# Wagner's integrated interdiffusion coefficient: two silicide layers between Nb and Si

## Problem

A planar Nb | Si couple, held at constant temperature and pressure, grows two layers: Nb$_5$Si$_3$ (phase 1, next to Nb) and NbSi$_2$ (phase 2, next to Si).

(a) Derive the integrated interdiffusion coefficient of a narrow phase from its thickness and the surrounding profile.
(b) Solve the two-layer model in closed form and compare it with (a).
(c) Evaluate the layers after 36000 s.
(d) Change the end members and test whether the coefficients change.

**Conventions and premises.**

- $N$ is the mole fraction of Si, rising monotonically with $x$ from $N^-$ to $N^+$. $V_m$ is the volume per mole of atoms.
- The ends are homogeneous and semi-infinite, and contact is sharp at $t=0$. Growth is diffusion-controlled with local equilibrium at the interfaces, so $N$ depends on position and time through $s/\sqrt t$.
- The coordinate $s$ counts moles of atoms per area, $ds=dx/V_m$, with $s=0$ at the initial contact. No net flux of atoms crosses a plane of fixed $s$.
- The Si flux towards the Nb side, relative to such a plane, is $j=(D/V_m)\,\partial N/\partial x$. This defines the interdiffusion coefficient $D$.
- A narrow phase $\beta$ has thickness $\Delta x$ and is represented by one composition $N_\beta$ and one molar volume $V_\beta$. The small composition difference across it is retained in
$$D_{\rm int}^{\beta}=\int_{N'}^{N''}D\,dN ,$$
where $N'$ and $N''$ are its compositions at the two interfaces.

## (a) General statement

Conservation of Si reads $\partial N/\partial t=\partial j/\partial s$. Since $N$ depends on $s/\sqrt t$, $\partial N/\partial t=-(s/2t)\,\partial N/\partial s$, and therefore $dj=-(s/2t)\,dN$. The flux vanishes in both ends, so at a plane $s_*$ with composition $N_*$
$$2tj=-\int_{N^-}^{N_*}s\,dN=\int_{N_*}^{N^+}s\,dN .$$
Integration by parts gives
$$2tj=A-s_*(N_*-N^-),\qquad 2tj=B+s_*(N^+-N_*),$$
$$A=\int_{-\infty}^{s_*}(N-N^-)\,ds,\qquad B=\int_{s_*}^{\infty}(N^+-N)\,ds .$$
Multiply the first equation by $N^+-N_*$ and the second by $N_*-N^-$, then add. The position $s_*$ drops out:
$$2tj\,(N^+-N^-)=(N^+-N_*)A+(N_*-N^-)B. \tag{1}$$

Inside $\beta$ the composition is fixed at $N_\beta$, so $dj=0$ and $j$ is uniform. The definition of $j$ then gives
$$D_{\rm int}^{\beta}=\int_\beta jV_m\,dx=jV_\beta\,\Delta x. \tag{2}$$
Split $A$ and $B$ into the parts outside and inside the layer. The inside parts of the right-hand side of (1) add up to $(N_\beta-N^-)(N^+-N_\beta)\Delta x/V_\beta$. Hence
$$D_{\rm int}^{\beta}=\frac{(N_\beta-N^-)(N^+-N_\beta)}{N^+-N^-}\frac{\Delta x^2}{2t}+\frac{V_\beta\Delta x}{2t}\,\frac{(N^+-N_\beta)I_L+(N_\beta-N^-)I_R}{N^+-N^-}, \tag{3}$$
where $I_L=\int(N-N^-)\,dx/V_m$ runs over everything left of the layer and $I_R=\int(N^+-N)\,dx/V_m$ over everything right of it.

## (b) Two-layer model

Let $l_i$ be the thicknesses, $m_i=l_i/V_i$ the amounts per area, $j_i$ the fluxes and $K_i$ the integrated coefficients. From left to right the interfaces lie at $s_0,s_1,s_2$. Their Si balances are
$$(N_1-N^-)\dot s_0=-j_1,\quad (N_2-N_1)\dot s_1=j_1-j_2,\quad (N^+-N_2)\dot s_2=j_2 .$$
With $m_1=s_1-s_0$ and $m_2=s_2-s_1$,
$$\begin{pmatrix}\dot m_1\\ \dot m_2\end{pmatrix}=\begin{pmatrix}\frac1{N_1-N^-}+\frac1{N_2-N_1}&-\frac1{N_2-N_1}\\-\frac1{N_2-N_1}&\frac1{N_2-N_1}+\frac1{N^+-N_2}\end{pmatrix}\begin{pmatrix}j_1\\ j_2\end{pmatrix}.$$
For $m_i\propto\sqrt t$, $\dot m_i=m_i/2t$. Inverting the matrix gives
$$\begin{pmatrix}j_1\\ j_2\end{pmatrix}=\frac{1}{2t(N^+-N^-)}\begin{pmatrix}(N_1-N^-)(N^+-N_1)&(N_1-N^-)(N^+-N_2)\\(N_1-N^-)(N^+-N_2)&(N_2-N^-)(N^+-N_2)\end{pmatrix}\begin{pmatrix}m_1\\ m_2\end{pmatrix}. \tag{4}$$

**Comparison.** By (2), $K_i=V_il_ij_i$. The diagonal elements of (4) give the first term of (3), and the off-diagonal elements give the second. For phase 1, $I_L=0$ and $I_R=(N^+-N_2)l_2/V_2$. For phase 2, $I_L=(N_1-N^-)l_1/V_1$ and $I_R=0$. The model therefore reproduces (3) term by term.

**Thicknesses for Nb | Si.** Here $N^-=0$, $N^+=1$, $N_1=3/8$ and $N_2=2/3$. Define
$$a=N_1(1-N_1),\quad b=N_2(1-N_2),\quad c=N_1(1-N_2),\quad q=\frac{K_2V_1^2}{K_1V_2^2},\quad r=\frac{m_2}{m_1}.$$
Since $K_i/V_i^2=m_ij_i$, the ratio of the two rows of (4) gives $br^2-c(q-1)r-aq=0$. The product of the roots is negative, so one root is positive:
$$r=\frac{c(q-1)+\sqrt{c^2(q-1)^2+4abq}}{2b},\qquad l_1=\sqrt{\frac{2tK_1}{a+cr}},\qquad l_2=\frac{V_2}{V_1}\,r\,l_1. \tag{5}$$

## (c) Numbers

The model uses assumed coefficients $K_1=$ 10⁻¹⁶ m²/s and $K_2=$ 5 × 10⁻¹⁵ m²/s, and assumed molar volumes $V_1=$ 10 cm³/mol and $V_2=$ 9 cm³/mol. Then $q=$ 61.7, $r=$ 36.0, and (5) gives

- $l_1=$ 1.23 µm of Nb$_5$Si$_3$,
- $l_2=$ 39.9 µm of NbSi$_2$.

Inserted into (3), these thicknesses give for phase 1 a first term of 4.95 × 10⁻¹⁸ m²/s and a second term of 9.50 × 10⁻¹⁷ m²/s. Their sum is the assumed $K_1$. The first term alone supplies 4.95 percent of it, so the neighbouring layer must be included in this model.

The first term of (3) alone is compared with the full sum for Nb$_5$Si$_3$ in the Nb | Si couple as $K_2$ varies, with $K_1=$ 10⁻¹⁶ m²/s, $V_1=$ 10 cm³/mol, $V_2=$ 9 cm³/mol and $t=$ 36000 s held fixed. The sum stays at the assumed $K_1$ throughout. The first term supplies nearly all of it at the smallest $K_2$ and almost none at the largest, where the contribution of the neighbouring NbSi$_2$ layer takes over.

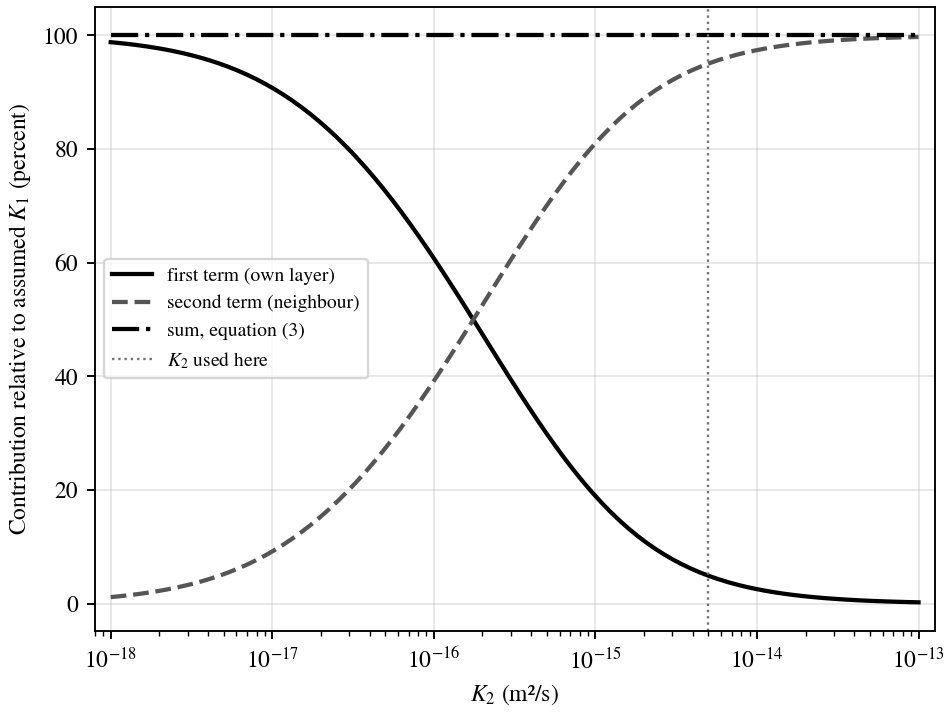

## (d) Other end members

When a single layer $\beta$ grows, its two interface balances give
$$\dot m_\beta=j_\beta\left(\frac1{N_\beta-N^-}+\frac1{N^+-N_\beta}\right).$$
With $j_\beta=K_\beta/(V_\beta^2m_\beta)$ and $m_\beta=0$ at $t=0$, integration yields
$$l_\beta^2=2tK_\beta\,\frac{N^+-N^-}{(N_\beta-N^-)(N^+-N_\beta)} .$$
This is (3) with $I_L=I_R=0$. Take the same temperature, pressure, time and $K_i$ as before. The last two columns are calculated from the thicknesses with (3).

| Couple | $N^-$ | $N^+$ | $l_1$ (µm) | $l_2$ (µm) | $K_1$ (m²/s) | $K_2$ (m²/s) |
|---|---|---|---|---|---|---|
| Nb \| Si | 0 | 1 | 1.23 | 39.9 | 1.00 × 10⁻¹⁶ | 5.00 × 10⁻¹⁵ |
| Nb$_5$Si$_3$ \| Si | 3/8 | 1 | – | 48.1 | – | 5.00 × 10⁻¹⁵ |
| Nb \| NbSi$_2$ | 0 | 2/3 | 6.62 | – | 1.00 × 10⁻¹⁶ | – |

Replacing Si by NbSi$_2$ as the end member makes the Nb$_5$Si$_3$ layer 5.37 times as thick. Its growth constant $l_1^2/2t$ rises by a factor of 28.8, while $K_1$ stays the same.

**Why the coefficient is unchanged.** $D_{\rm int}^\beta$ depends on $D(N)$ and on the limits $N'$ and $N''$. At given temperature and pressure, local equilibrium with the two neighbouring phases fixes these limits. Phase 1 lies between Nb and NbSi$_2$ in both couples where it grows, and phase 2 lies between Nb$_5$Si$_3$ and Si in both of its couples.

**Answer.** Equation (3) gives the integrated interdiffusion coefficient of a narrow phase. Under the stated premises it is independent of the end members as long as $D(N)$ and the interface compositions $N'$ and $N''$ of the phase are unchanged.